# Overlay left by field-by-field linear correction on a warped GaN-on-silicon wafer

## The problem

**Lecturer:** A stepper exposes a GaN-on-silicon wafer in fields of width $2a$ = 22 mm. A row along the $x$ axis holds $N$ = 8 abutting fields and is centred on $x=0$. A first layer is printed without error. A process step then changes the stress in the GaN film, and a second layer has to be placed on the first. For both exposures the wafer is pulled flat on a frictionless chuck. Off the chuck, the process step changes the height of the wafer by

$$w(x)=\tfrac12\kappa x^2-W\sin(qx+\varphi_0),\qquad q=\frac{2\pi}{\lambda},$$

with height counted positive towards the film side.

The wafer is a model with four assumed parameters: substrate thickness $t$ = 1 mm, bow curvature $\kappa$ = 0.006 m$^{-1}$, ripple amplitude $W$ = 3 µm and ripple wavelength $\lambda$ = 80 mm. The phase $\varphi_0$ is unknown. All numerical results belong to this model. Treat the substrate as a thin, uniform, linear elastic plate with small slopes and no weight, and the film as a sheet that carries force but adds no stiffness. Nothing depends on $y$, and there is no displacement along $y$.

In each field the stepper shifts the image along $x$ and changes its magnification along $x$, so it subtracts an offset and a slope from the distortion. It chooses both by least squares, with uniform weight across the field, from noise-free knowledge of the distortion. The budget for what remains is $b$ = 2 nm, as a root mean square (rms) over the field and over the phase.

1. Find the in-plane distortion at the second exposure.
2. Find the offset, the slope and the residual in one field.
3. Find the fraction of the ripple's variance that survives on average over the phase, and its limit for long wavelengths. Is the budget met?
4. Find how far single fields, and the row of $N$ fields, can depart from that average.
5. Find the field width that meets the budget, and compare it with adding a quadratic correction at the original width.

## 1. From warp to distortion

**Student:** The data describe a height, and overlay is a sideways error. The chuck removes the height, so why should anything be left?

**Lecturer:** Flattening removes the bending and leaves the stretching. Let $z$ be the distance above the mid-plane of the substrate, and let $f(x)$ be the change in film force per unit length along $y$, positive for tension. In a thin plate the change of strain is linear across the thickness,

$$\varepsilon(x,z)=\varepsilon_0(x)-z\,w''(x),$$

where a prime means $d/dx$. The thin-plate premise is $qt\ll1$, and here $qt$ = 0.0785. The change of stress is $M\varepsilon$, where $M$ is the plate modulus for zero strain along $y$ and zero stress along $z$. The film acts at $z=t/2$. In the free wafer the net force and the net moment on each cross-section vanish:

$$Mt\,\varepsilon_0+f=0,\qquad -\frac{Mt^3}{12}\,w''+\frac{t}{2}\,f=0 .$$

These give $\varepsilon_0=-f/(Mt)$ and $w''=6f/(Mt^2)$, so that $\varepsilon_0=-(t/6)\,w''$.

**Student:** The pattern sits on the surface, at $t/2$ from the mid-plane. I would have expected a lever arm of $t/2$, not $t/6$.

**Lecturer:** On the free wafer the surface strain has both parts, $\varepsilon_0-(t/2)w''=-(2t/3)w''$. The chuck takes back the bending part, which is your $t/2$. Having no friction, it exerts no force along $x$, so the force balance and $\varepsilon_0$ stay as they were. Both exposures take place on the chuck, so between them the first-layer pattern moves by $u(x)$ with $u'=\varepsilon_0$. Integrating once,

$$u(x)=-\frac t6\,w'(x)=-\frac{t\kappa}{6}\,x+A\cos(qx+\varphi_0),\qquad A=\frac{tqW}{6}. \tag{1}$$

The constant of integration is a rigid shift that the offsets absorb, and I have set it to zero.

**Student:** You have used no elastic constant of silicon or of GaN.

**Lecturer:** The same force $f$ and the same modulus $M$ produce the warp and the stretch, so both cancel once the warp is given. With $q$ = 0.0785 mm$^{-1}$, the amplitude of the in-plane ripple is

$A$ = (1 mm)(0.0785 mm$^{-1}$)(3 µm)/6 = 39.3 nm.

Its variance over a whole wavelength is $A^2/2$, so its rms before correction is $\sigma_0=A/\sqrt2$ = 27.8 nm.

**Student:** The bow is the larger feature. It lifts the ends of the row by $\kappa(Na)^2/2$ = 23.2 µm, against a ripple of 3 µm. I would worry about the bow first.

**Lecturer:** It also gives the larger displacement, of magnitude 88 nm at the ends of the row. But its term in (1) is a straight line of slope $-t\kappa/6$ = −1 nm/mm. A least-squares fit is linear in the data and reproduces a straight line without error. The bow therefore changes the offsets and slopes that the stepper applies and adds nothing to the residual, and from here on we can work with the ripple alone.

## 2. One field

**Lecturer:** Take a field centred on $x_n$ and define

$$\xi=\frac{x-x_n}{a},\qquad s=qa,\qquad \varphi=qx_n+\varphi_0 .$$

The field is $-1\le\xi\le1$, and the ripple in it is

$$u=A\cos(s\xi+\varphi)=A\cos\varphi\,\cos s\xi-A\sin\varphi\,\sin s\xi .$$

Write the field average as $\langle g\rangle=\tfrac12\int_{-1}^{1}g\,d\xi$. The residual is the distortion minus the correction, $r=u-c_0-c_1\xi$. Setting the derivatives of $\langle r^2\rangle$ with respect to $c_0$ and $c_1$ to zero gives $\langle r\rangle=0$ and $\langle\xi r\rangle=0$. Since $\langle\xi\rangle=0$ and $\langle\xi^2\rangle=1/3$, the two conditions separate:

$$c_0=\langle u\rangle,\qquad c_1=3\langle\xi u\rangle .$$

Odd functions of $\xi$ average to zero, which leaves two integrals. The second is minus the derivative of the first with respect to $s$:

$$\langle\cos s\xi\rangle=\frac{\sin s}{s}=j_0(s),\qquad \langle\xi\sin s\xi\rangle=\frac{\sin s}{s^2}-\frac{\cos s}{s}=j_1(s).$$

These are the spherical Bessel functions of orders 0 and 1. Hence

$$c_0=A\,j_0(s)\cos\varphi,\qquad c_1=-3A\,j_1(s)\sin\varphi, \tag{2}$$

and the slope in physical units is $c_1/a$.

**Student:** Why not take the value and the tangent at the centre of the field? That would give $A\cos\varphi$ and $-As\sin\varphi$, with no Bessel functions.

**Lecturer:** Equation (2) approaches your values as $s\to0$, because $j_0\to1$ and $j_1\to s/3$. At finite $s$ your line differs from the one that minimises $\langle r^2\rangle$, so it leaves more error. At a crest, for example, your tangent lies above the whole curve, and the error has a nonzero mean that a better offset would remove.

With (2), the residual is

$$r(\xi)=A\cos\varphi\,\bigl[\cos s\xi-j_0(s)\bigr]-A\sin\varphi\,\bigl[\sin s\xi-3j_1(s)\,\xi\bigr]. \tag{3}$$

The first bracket is even in $\xi$ and the second is odd, so their product averages to zero. The double-angle formulas give $\langle\cos^2s\xi\rangle=\tfrac12[1+j_0(2s)]$ and $\langle\sin^2s\xi\rangle=\tfrac12[1-j_0(2s)]$. In the square of the first bracket the remaining terms average to $-2j_0^2+j_0^2$, and in the square of the second to $-6j_1^2+3j_1^2$. The mean squares of the two brackets are therefore

$$R_e=\tfrac12\bigl[1+j_0(2s)\bigr]-j_0(s)^2,\qquad R_o=\tfrac12\bigl[1-j_0(2s)\bigr]-3j_1(s)^2 .$$

Because $\langle r\rangle=0$, the mean square of $r$ is its variance in the field:

$$V(\varphi)=\langle r^2\rangle=A^2\bigl(R_e\cos^2\varphi+R_o\sin^2\varphi\bigr). \tag{4}$$

## 3. The phase average

**Lecturer:** Now let $\varphi$ be uniformly distributed over a full period. Both $\cos^2\varphi$ and $\sin^2\varphi$ average to $1/2$, so the mean residual variance is $\sigma^2=\tfrac12A^2(R_e+R_o)$. The terms in $j_0(2s)$ cancel in the sum. Dividing by the uncorrected variance $A^2/2$ gives the surviving fraction,

$$\boxed{R(qa)=\frac{\sigma^2}{\sigma_0^2}=1-j_0(qa)^2-3j_1(qa)^2.} \tag{5}$$

The offset removes the fraction $j_0^2$ and the slope removes $3j_1^2$. The mechanics entered through $A$ alone, so (5) holds for a sinusoidal one-axis distortion of any origin, given a uniformly weighted, noise-free fit and a uniform phase. For $qa\to\infty$ both Bessel functions vanish and $R\to1$: the correction removes nothing from a ripple much shorter than the field.

**Student:** I have a field width of 22 mm and a wavelength of 80 mm. Which length goes into $s$?

**Lecturer:** The half-width, because $\xi$ runs from $-1$ to $1$:

$s=qa$ = (0.0785 mm$^{-1}$)(11 mm) = 0.8639.

Then $j_0$ = 0.88016 and $j_1$ = 0.26705, and

$R$ = 1 − 0.77469 − 0.21395 = 0.01137.

**Student:** So 1.14 percent survives. That much of 27.8 nm is well inside the budget.

**Lecturer:** That percentage is a fraction of the variance, while the budget is a length. The rms is reduced by the factor $\sqrt R$ = 0.107, so

$\sigma=\sigma_0\sqrt R$ = (27.8 nm)(0.107) = 2.96 nm.

This exceeds the budget of 2 nm.

**Student:** Equation (5) subtracts nearly equal numbers, and I cannot see from it how the answer scales with the field width.

**Lecturer:** Expand it for small $s$. The series of the sine and cosine give

$$j_0^2=1-\frac{s^2}{3}+\frac{2s^4}{45}-\frac{s^6}{315}+\cdots,\qquad 3j_1^2=\frac{s^2}{3}-\frac{s^4}{15}+\frac{s^6}{175}-\cdots .$$

An offset alone would leave $1-j_0^2\simeq s^2/3$. The slope cancels that term, and what remains is

$$R=\frac{(qa)^4}{45}-\frac{4(qa)^6}{1575}+\cdots . \tag{6}$$

**Student:** The 45 comes out of a cancellation between two series. Can you get it without them?

**Lecturer:** Expand the distortion itself about the centre of the field. The constant and linear terms are removed, and the first survivor is $\tfrac12u''a^2\xi^2$. The offset takes out its mean, leaving $\tfrac12u''a^2(\xi^2-\tfrac13)$. Since $\langle(\xi^2-\tfrac13)^2\rangle=\tfrac15-\tfrac19=\tfrac4{45}$, the variance is $(u'')^2a^4/45$. The phase average of $(u'')^2$ is $q^4A^2/2$, and dividing by $A^2/2$ returns $(qa)^4/45$.

By (1), $u''=-(t/6)\,w'''$. For long wavelengths the residual is thus set by the third derivative of the wafer shape, which vanishes for the parabolic bow.

**Student:** But our $s$ is 0.864, which is hardly small. If I use the quartic term alone, I might pass a wafer that fails.

**Lecturer:** The quartic term is an upper bound, so it cannot pass a wafer that (5) fails. Differentiate (5), using $dj_0/ds=-j_1$, $dj_1/ds=j_0-2j_1/s$ and the next spherical Bessel function, $j_2=3j_1/s-j_0$:

$$\frac{dR}{ds}=2j_0j_1-6j_1\Bigl(j_0-\frac{2j_1}{s}\Bigr)=4j_1j_2 . \tag{7}$$

Poisson's integral representation of these functions reads

$$j_1=\frac s2\bigl\langle(1-\xi^2)\cos s\xi\bigr\rangle,\qquad j_2=\frac{s^2}{8}\bigl\langle(1-\xi^2)^2\cos s\xi\bigr\rangle . \tag{8}$$

The weights $1-\xi^2$ and $(1-\xi^2)^2$ are non-negative and average to $2/3$ and $8/15$. With $|\cos s\xi|\le1$ it follows that $|j_1|\le s/3$ and $|j_2|\le s^2/15$. Then $dR/ds\le4s^3/45$, and integrating from $R(0)=0$ gives $R\le s^4/45$ for every positive $s$. In terms of the data,

$$\sigma\le\frac{A(qa)^2}{\sqrt{90}}=\frac{tWq^3a^2}{6\sqrt{90}} . \tag{9}$$

Here $s^4/45$ = 0.01238, against $R$ = 0.01137. The bound on $\sigma$ is 3.09 nm, which lies 4.4 percent above the value from (5).

**Student:** Why does $q$ appear cubed in (9), when $\sqrt R$ goes as $q^2$?

**Lecturer:** At fixed height $W$, a shorter ripple is steeper, and (1) gives $A$ one more power of $q$. Halving the wavelength therefore multiplies the bound by 8. At $\lambda$ = 40 mm the bound is 24.7 nm, and (5) gives 20.8 nm.

## 4. Single fields and a finite row

**Student:** I still object to the average. A given wafer has one phase, and each field sits at one place on the ripple.

**Lecturer:** For a single field use (4). At our $s$, $R_e$ = 0.0111 and $R_o$ = 2.43 × 10⁻⁴. Since $R_e>R_o$, the variance is largest for a field centred on a crest or trough of $u$, where $\cos^2\varphi=1$. It is smallest for a field centred on a zero of $u$. Equations (2) and (4) give the ripple's share of the corrections, and the residual, at three phases:

| Phase $\varphi$ | Offset $c_0$ (nm) | Slope $c_1/a$ (nm/mm) | Residual $\sqrt V$ (nm) |
|---|---|---|---|
| $0$ (crest) | 34.6 | 0 | 4.14 |
| $\pi/4$ | 24.4 | −2.02 | 2.96 |
| $\pi/2$ (zero) | 0 | −2.86 | 0.612 |

**Student:** So the field where the distortion changes fastest comes out best?

**Lecturer:** Yes, because around a zero the ripple is odd in $\xi$. The slope takes out the linear part, and the leading survivor is cubic. Around a crest the ripple is even, the fitted slope is zero, and the quadratic part survives. By (3), the crest field has the error $A(1-j_0)$ = 4.71 nm at its centre and $A(\cos s-j_0)$ = −9.06 nm at both edges. The edge error is larger in magnitude than $\sigma$, so a budget on the rms is not a limit on the error at each point.

**Student:** The row contains 8 different phases. Could a lucky value of $\varphi_0$ bring the whole row inside the budget?

**Lecturer:** Sum over the fields. Their centres are $x_n=2a\,[n-(N-1)/2]$ with $n=0,\dots,N-1$, so their phases are $\varphi_n=\varphi_0+2s\,[n-(N-1)/2]$. Rewrite (4) with the double angle:

$$V(\varphi)=\frac{A^2}{2}\bigl[R+(R_e-R_o)\cos2\varphi\bigr].$$

The angle $2\varphi_n$ advances by $4s$ from one field to the next, so the sum of $\cos2\varphi_n$ is the real part of a geometric series. For $\sin2s\ne0$ the mean variance of the row is

$$\sigma_{\rm row}^2=\frac{A^2}{2}\bigl[R+(R_e-R_o)\,D\cos2\varphi_0\bigr],\qquad D=\frac{\sin2Ns}{N\sin2s}. \tag{10}$$

Here $D$ = 0.120. As $\cos2\varphi_0$ runs from $-1$ to $1$, $\sigma_{\rm row}$ runs from 2.78 nm to 3.13 nm. Even the lower value exceeds 2 nm, so no phase brings this row inside the budget.

**Student:** When does a single row give the phase average, whatever its $\varphi_0$?

**Lecturer:** It does so when $D=0$, that is, when the row spans a whole number of half-wavelengths and a single field does not. It also approaches the phase average as $N$ grows at fixed $s$, since $|D|\le1/(N|\sin2s|)$. The excluded case, $\sin2s=0$, is a field that itself spans a whole number of half-wavelengths. Then $\cos2\varphi_n$ is the same in every field, adding fields averages nothing, and the row has the variance (4) of any one of them.

## 5. Meeting the budget

**Lecturer:** The budget $\sigma=b$ corresponds to the fraction

$R_b=(b/\sigma_0)^2$ = (2 nm / 27.8 nm)$^2$ = 0.00519.

Narrowing the field changes $s$ and leaves $A$ as it is, so we need the root $s_b$ of $R(s_b)=R_b$.

**Student:** Bessel functions oscillate. How do I know that there is a single root below our present $s$?

**Lecturer:** For $0<s<\pi/2$ the factor $\cos s\xi$ is positive across the field. Both integrals in (8) are then positive, and by (7) $R$ increases strictly. Our $s$ lies in that interval and $0<R_b<R(s)$, so there is one root between zero and $s$.

The quartic bound gives the safe estimate $(45R_b)^{1/4}$ = 0.695, or a field width of 17.7 mm. Solving with (5) gives $s_b$ = 0.705, and the width is

$2a_b=2s_b/q$ = 2(0.705)/(0.0785 mm$^{-1}$) = 18.0 mm.

The number of fields per unit length of row rises by the factor $a/a_b$ = 1.23. The budget is then met on average over the phase, while (4) still gives 2.81 nm for a crest field.

**Student:** I would rather keep the 22 mm field. If the leading survivor is quadratic, let the stepper subtract a quadratic as well. Must I then redo the whole fit?

**Lecturer:** The offset and slope keep their values if you write the new term as $c_2P_2(\xi)$, with the Legendre polynomial $P_2=(3\xi^2-1)/2$, because $P_2$ is orthogonal to both $1$ and $\xi$. Its mean square is $\langle P_2^2\rangle=1/5$. Differentiating $\langle\xi\sin s\xi\rangle=j_1$ with respect to $s$ gives $\langle\xi^2\cos s\xi\rangle=j_0-2j_1/s$, and so $\langle P_2\cos s\xi\rangle=j_0-3j_1/s=-j_2$. The least-squares coefficient is

$$c_2=5\langle P_2u\rangle=-5j_2(s)\,A\cos\varphi .$$

It lowers the variance of the field by $c_2^2\langle P_2^2\rangle=5j_2^2\,(A\cos\varphi)^2$. In (4), $R_e$ is replaced by $R_e-5j_2^2$ and $R_o$ is unchanged, so the phase-averaged fraction becomes

$$R_2=1-j_0^2-3j_1^2-5j_2^2 . \tag{11}$$

With $j_2$ = 0.04716, this is $R_2$ = 2.46 × 10⁻⁴. The four levels of correction at the original field width compare as follows:

| Removed in each field | Surviving fraction of ripple variance | Phase-averaged rms (nm) |
|---|---|---|
| nothing | 1 | 27.8 |
| offset | 0.225 | 13.2 |
| offset and slope | 0.0114 | 2.96 |
| offset, slope and quadratic | 2.46 × 10⁻⁴ | 0.435 |

**Student:** That is another average. Does some field still fail, as the crest field did after narrowing?

**Lecturer:** With the quadratic term, $R_e-5j_2^2$ is smaller than $R_o$, so the worst field is now the one centred on a zero of $u$. Its rms is $A\sqrt{R_o}$ = 0.612 nm, which is below 2 nm. For this model wafer, offset and slope leave 2.96 nm in fields 22 mm wide and miss the budget. Narrowing the fields to 18.0 mm meets it on average over the phase, and a quadratic term at the original width meets it in every field.

How wide can a field be before each correction misses the budget? The plot shows the rms residual against the field width at fixed $A$ = 39.3 nm and $\lambda$ = 80 mm: with offset and slope, the phase average runs just below the bound (9) and crosses $b$ at 18.0 mm, while a crest field crosses it at a smaller width and a field on a zero of $u$ at a much larger one. With the quadratic term added, the phase average lies below all of these curves and stays inside the budget well beyond the original 22 mm.

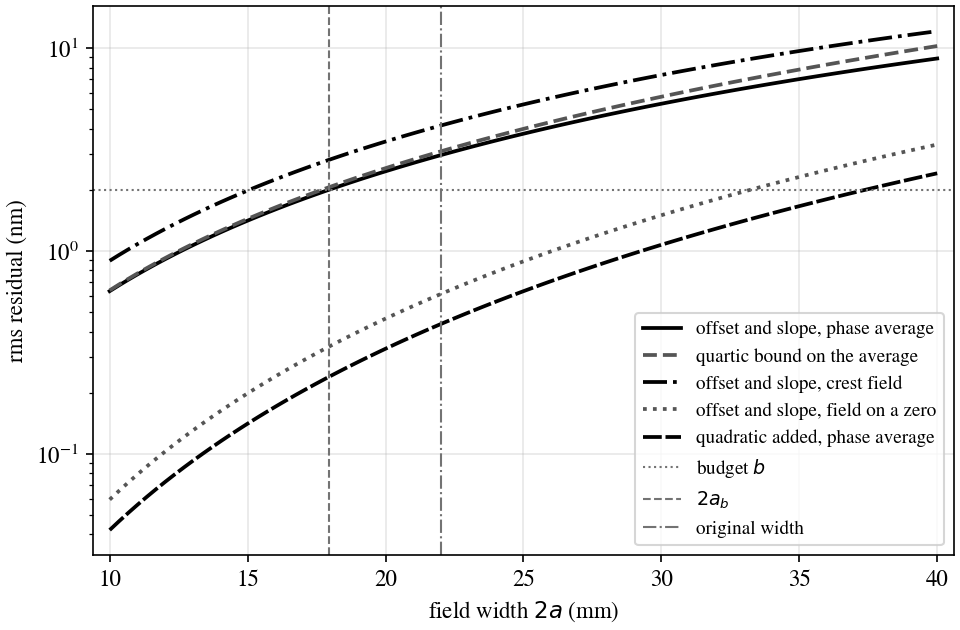

